# How the unseen crack tip shifts a blade-test bond energy

A glass wafer is bonded to a silicon wafer, and a blade of thickness $h$ = 100 µm is pushed between them. The crack is viewed through the glass at a wavelength $\lambda$ = 600 nm. Its length $L$ runs from the blade contact to the tip. Near the tip the gap is too thin to be seen, so the image gives a shorter length $L_\text{s}$.

**The question:** how does the error in bond energy respond when the wavelength, the blade, the bond or the glass is changed, one at a time?

## Step 1: the shape of the gap

Treat both wafers as slender, linear elastic beams, clamped with zero slope at the tip and pushed apart by equal and opposite forces $P$ per unit width at the blade. Let $x$ be the distance from the tip and $D_1$, $D_2$ the bending stiffnesses per unit width.

**Pause and predict.** Glass and silicon bend by different amounts. Does this change the shape of the gap?

It does not. Each beam obeys $D_i w_i''=P(L-x)$, so

$$w_i(x)=\frac{P\,x^2(3L-x)}{6D_i}.$$

Both deflections have the same dependence on $x$. Their sum must equal $h$ at $x=L$, which gives the gap

$$u(x)=\frac h2\left(\frac xL\right)^2\left(3-\frac xL\right).$$

## Step 2: the hidden length

Let $g$ be the smallest gap that is seen, and let $s=x/L$ at the place where $u=g$. Then

$$s^2(3-s)=\frac{2g}{h}.$$

For $g\ll h$ the root is small, and to leading order

$$s\approx\sqrt{\frac{2g}{3h}},\qquad L_\text{s}=L(1-s).$$

## Step 3: the energy

The bending energy per unit width is

$$U=\frac{3Dh^2}{2L^3},\qquad \frac1D=\frac1{D_1}+\frac1{D_2}.$$

With the blade opening held fixed, the energy released per unit area of crack is

$$G=-\frac{dU}{dL}=\frac{9Dh^2}{2L^4}.$$

For a crack at rest in equilibrium, without dissipation, $G$ is the bond energy per unit area of interface.

**Pause and predict.** If $L_\text{s}$ is put in place of $L$, is the energy too high or too low?

It is too high, because a shorter length stands in the denominator:

$$\frac{G_\text{s}}{G}=(1-s)^{-4}\approx\left[1-\sqrt{\frac{2g}{3h}}\right]^{-4}.$$

## Step 4: a value for $g$

Take normal incidence, a locally parallel gap of refractive index 1, and real indices above 1 for both solids. Leave out reflections from the outer faces. If $r_1$ and $r_2$ are the amplitude reflection coefficients at the two sides of the gap, the reflectance is

$$R=\frac{r_1^2+r_2^2+2r_1r_2\cos\theta}{1+r_1^2r_2^2+2r_1r_2\cos\theta},\qquad \theta=\frac{4\pi u}{\lambda}.$$

Here $r_1>0$ and $r_2<0$, and

$$\frac{dR}{d(\cos\theta)}=\frac{2r_1r_2(1-r_1^2)(1-r_2^2)}{(1+r_1^2r_2^2+2r_1r_2\cos\theta)^2}<0.$$

So $R$ rises from the closed gap to a first maximum at $\theta=\pi$. Let the reader of the image mark the crack edge at this first bright line. The rule sets $g=\lambda/4$, here 150 nm.

## Step 5: the starting case

Let the bond energy be 1 J/m², and let the silicon and the glass be 0.5 mm and 0.5 mm thick. The silicon is a (001) wafer cracked along [100]. With no strain across the width and no stress through the thickness, its bending modulus is

$$E'_\text{Si}=C_{11}-\frac{C_{12}^2}{C_{11}}.$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give 141 GPa. For the glass a bending modulus of 70 GPa is assumed. Each stiffness is $D_i=E'_it_i^3/12$, with $t_i$ the wafer thickness.

The model then has $L$ = 12.2 mm, of which 0.385 mm is hidden. The bond energy is overestimated by 13.7 %.

## Predict the response

One more relation helps. Solving the energy formula for the length gives

$$L^2=3h\sqrt{\frac{D}{2G}},$$

and the hidden length becomes

$$Ls\approx\sqrt g\left(\frac{2D}{G}\right)^{1/4}.$$

Each change below starts again from the case of Step 5. Decide on a sign before you read on.

### Change A: infrared light of 1200 nm

*Does the crack itself change? Does the error?*

**Reasoning.** Light does not enter the mechanics, so $L$ stays. The wavelength doubles, hence $g$ doubles and $s$ grows by $\sqrt2$. More of the tip is hidden, and the error rises.

**Calculation.** The hidden length becomes 0.544 mm and the overestimate 20.1 %. The overestimate grows by more than $\sqrt2$, since $(1-s)^{-4}-1$ is zero at $s=0$ and curves upward.

### Change B: a blade of 50 µm

*A thinner blade opens a shorter crack. Is the hidden part shorter too?*

**Reasoning.** The hidden length contains no $h$ to leading order. The bond energy fixes the relative curvature of the wafers at the tip, $3h/L^2=\sqrt{2G/D}$, and this curvature sets how soon the gap reaches $g$. The same hidden piece is now taken from a shorter crack, so the error rises.

**Calculation.** $L$ falls to 8.60 mm, while the hidden length remains 0.385 mm. The overestimate is 20.1 %, the same as in change A, because both changes double $g/h$.

The overestimate falls as the blade gets thicker, and at each thickness it is larger for the longer wavelength. The horizontal line at 20.1 % meets the curve for 600 nm at a blade of 50 µm (change B) and the curve for 1200 nm at 100 µm (change A). Both curves show the leading-order overestimate against $h$, with the bond and the wafers of Step 5 held fixed.

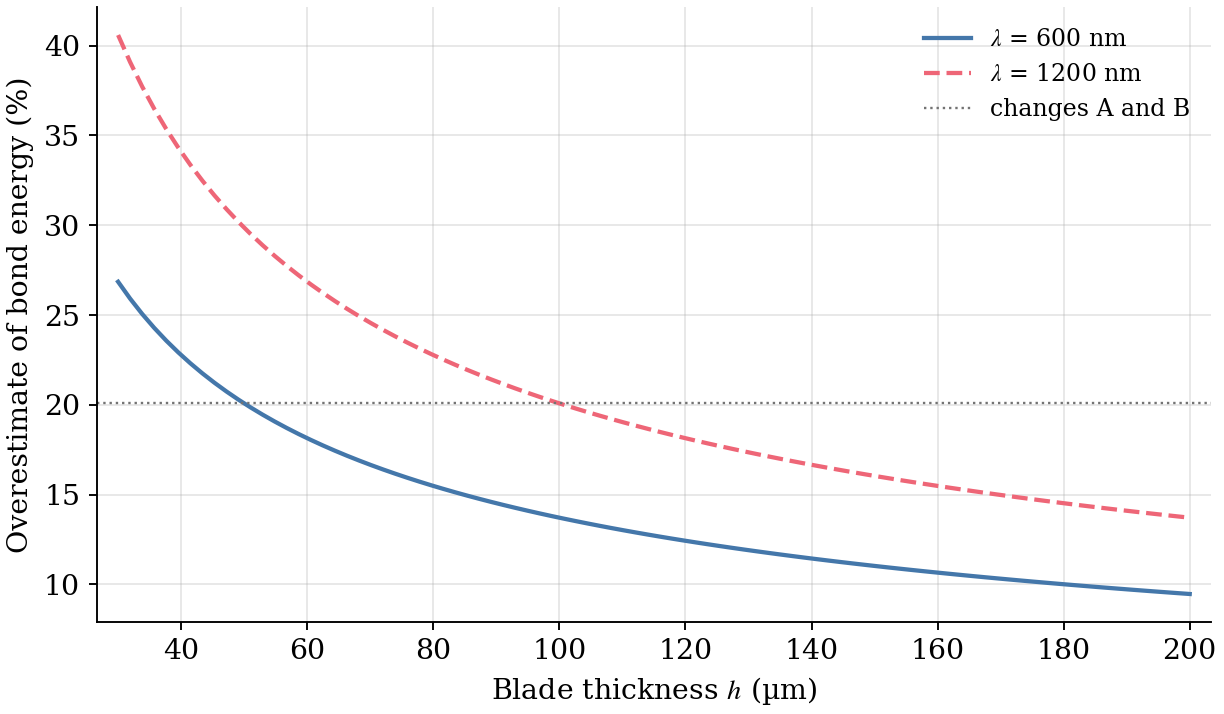

### Change C: a bond energy of 2 J/m²

*The crack is shorter, as in change B. Does the percentage error rise again?*

**Reasoning.** It does not. A stronger bond bends the wafers more sharply at the tip, so the hidden length shrinks in the same proportion as $L$, by $2^{-1/4}$. The ratio $g/h$ is untouched.

**Calculation.** $L$ is 10.2 mm and the hidden length 0.324 mm. The overestimate stays at 13.7 %. In absolute terms it doubles, from 0.137 to 0.274 J/m².

### Change D: glass of 1 mm

*Stiffer glass lengthens the crack. What happens to the percentage?*

**Reasoning.** A larger $D$ lengthens $L$ and the hidden part alike, as $D^{1/4}$. The percentage stays, provided the energy formula is given the new $D$.

**Calculation.** $L$ is 15.2 mm, the hidden length is 0.479 mm, and the overestimate is 13.7 %.

## Check the small-gap step

The last column uses the numerical root of $s^2(3-s)=2g/h$ in place of the leading-order $s$.

| Case | $L$ (mm) | Hidden, leading order (mm) | Overestimate, leading order (%) | Overestimate, cubic (%) |
|---|---|---|---|---|
| Start | 12.2 | 0.385 | 13.7 | 13.8 |
| A: infrared | 12.2 | 0.544 | 20.1 | 20.3 |
| B: thin blade | 8.60 | 0.385 | 20.1 | 20.3 |
| C: stronger bond | 10.2 | 0.324 | 13.7 | 13.8 |
| D: thicker glass | 15.2 | 0.479 | 13.7 | 13.8 |

Within these premises the percentage error depends on $g/h$ alone. An energy $G_\text{s}$ read from the image is therefore corrected by $G=G_\text{s}(1-s)^4$, without knowledge of the wafer stiffness or of the true crack length.